## Starting points in a local search

A downhill search changes a shape in small steps, accepting only those that lower its energy. Consider an octahedral crystal whose six corners may be cut to equal depth $c \ge 0$ at fixed volume. The model energy contains facet and edge terms, with edge energies chosen for illustration and corner energies omitted. Each search starts from the Wulff shape, which minimizes the facet energy alone. The size $S$ is the centre-to-corner distance of the uncut octahedron of equal volume.

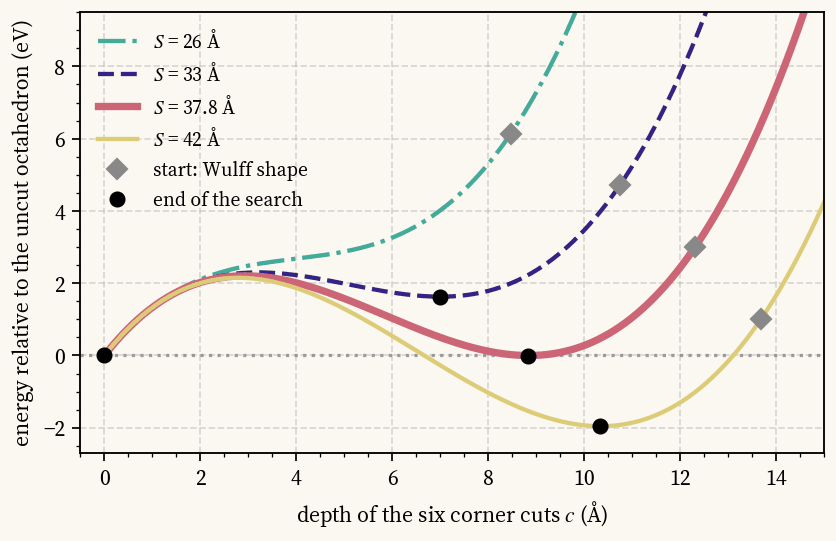

Follow each curve downhill from its grey diamond. On the teal curve nothing interrupts the descent to $c = 0$. There the slope is not zero: the search stops because a cut cannot have negative depth, so its stopping rule must recognize this bound.

On the dashed curve the search halts in a hollow. The height of its black dot above the dotted line is the error made by taking this result as the best shape. Smaller steps only locate this hollow, near 7 Å, more precisely. To escape, one step must cross the hump and land lower than the hollow: a jump of about 5.7 Å, to $c \approx 1.3$ Å.

A second search, started at $c = 0$, repairs this case but fails on the yellow curve, where it never leaves the uncut shape. Run both and keep the lower energy.